A ferroelectric segment of length $L$ is switched by a reversing field. In this model, point seeds of the new polarization are all present at the start, scattered at random with mean density $n$, and each sends a domain wall both ways at constant speed $v$. A point therefore keeps its old polarization until time $t$ only if no seed lies within $vt$ of it. On an infinite line the stretch that must be empty is $2vt$ long, so the unswitched fraction is $U_\infty=e^{-2nvt}$. A finite segment has no seeds beyond its ends, and its mean unswitched fraction $U$ is larger. The figure shows by how much, for assumed values of $n$ and $v$.

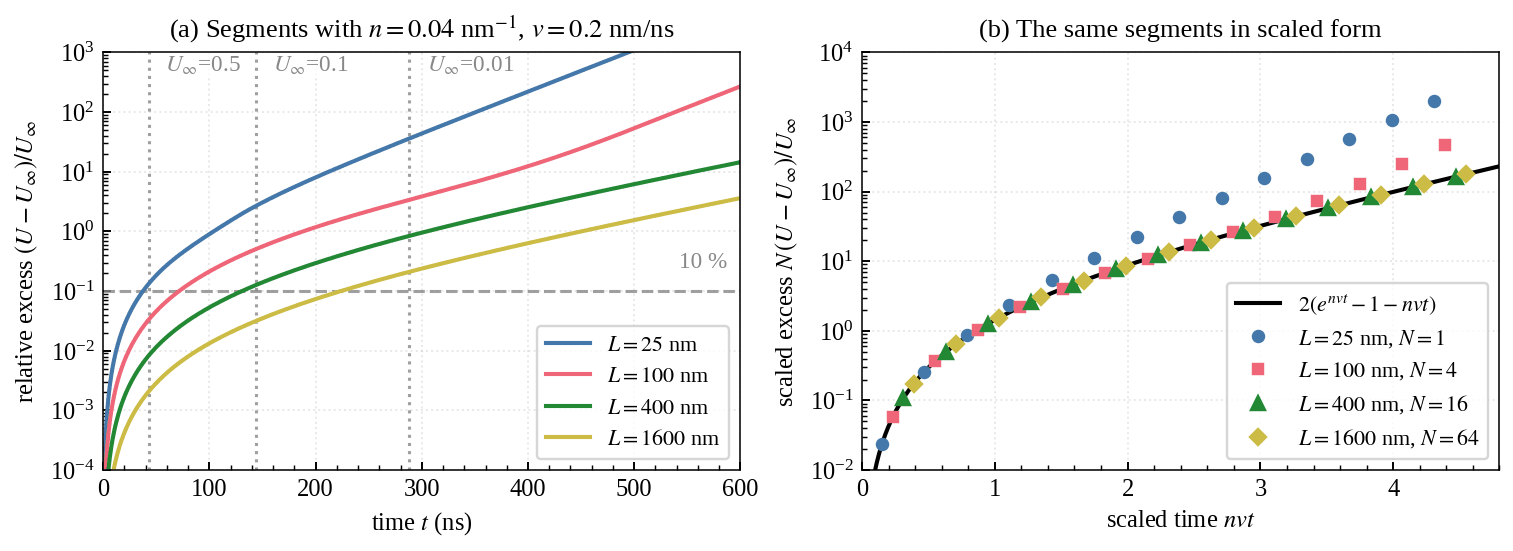

**One end.** A point at distance $x<vt$ from an end lacks a stretch $vt-x$ from which seeds could have reached it. Its chance of being unswitched is thus larger by the factor $e^{n(vt-x)}$. Averaging the surplus over both end zones gives

$$\frac{U-U_\infty}{U_\infty}=\frac{2}{L}\int_0^{vt}\left(e^{n(vt-x)}-1\right)dx=\frac{2}{N}\left(e^{nvt}-1-nvt\right),$$

where $N=nL$ is the mean number of seeds per segment. Multiplying by $N$ removes the length, which is why the markers in (b) share the black curve.

**Both ends.** The integral assumes that the end zones don't overlap, so it holds up to $nvt=N/2$: 0.5 for the blue circles, 2 for the salmon squares. The departures start there, but become visible on the logarithmic axis only somewhat later. The blue circles end up climbing about twice as steeply as the black curve. By then their walls have had time to cross the whole segment, and what remains is the constant fraction $e^{-N}$ of segments without any seed. Divided by $U_\infty$, a constant grows as $e^{2nvt}$, whereas the black curve grows roughly as $e^{nvt}$.

**How long is long enough?** The dotted lines in (a) mark three stages of switching on the infinite line. Inserting each into the formula gives the seed number that keeps the relative excess below 10 %:

| $U_\infty$ | relative excess | needed |
|---|---|---|
| 0.5 | $0.135/N$ | $N>1.4$ |
| 0.1 | $2.02/N$ | $N>20$ |
| 0.01 | $13.4/N$ | $N>134$ |

Check the middle row on the green curve, $N=16$: see on which side of the middle dotted line it crosses the dashed one.

Near half switching, then, a handful of seeds makes the ends a minor correction. In the last per cent, even the yellow segment with 64 seeds misses the 10 % mark. That error is relative, however: where yellow meets the right-hand dotted line, the excess amounts to only about 0.2 % of the segment's length. Ends matter for long segments if the residue itself is the quantity of interest, and hardly at all if the switched fraction is.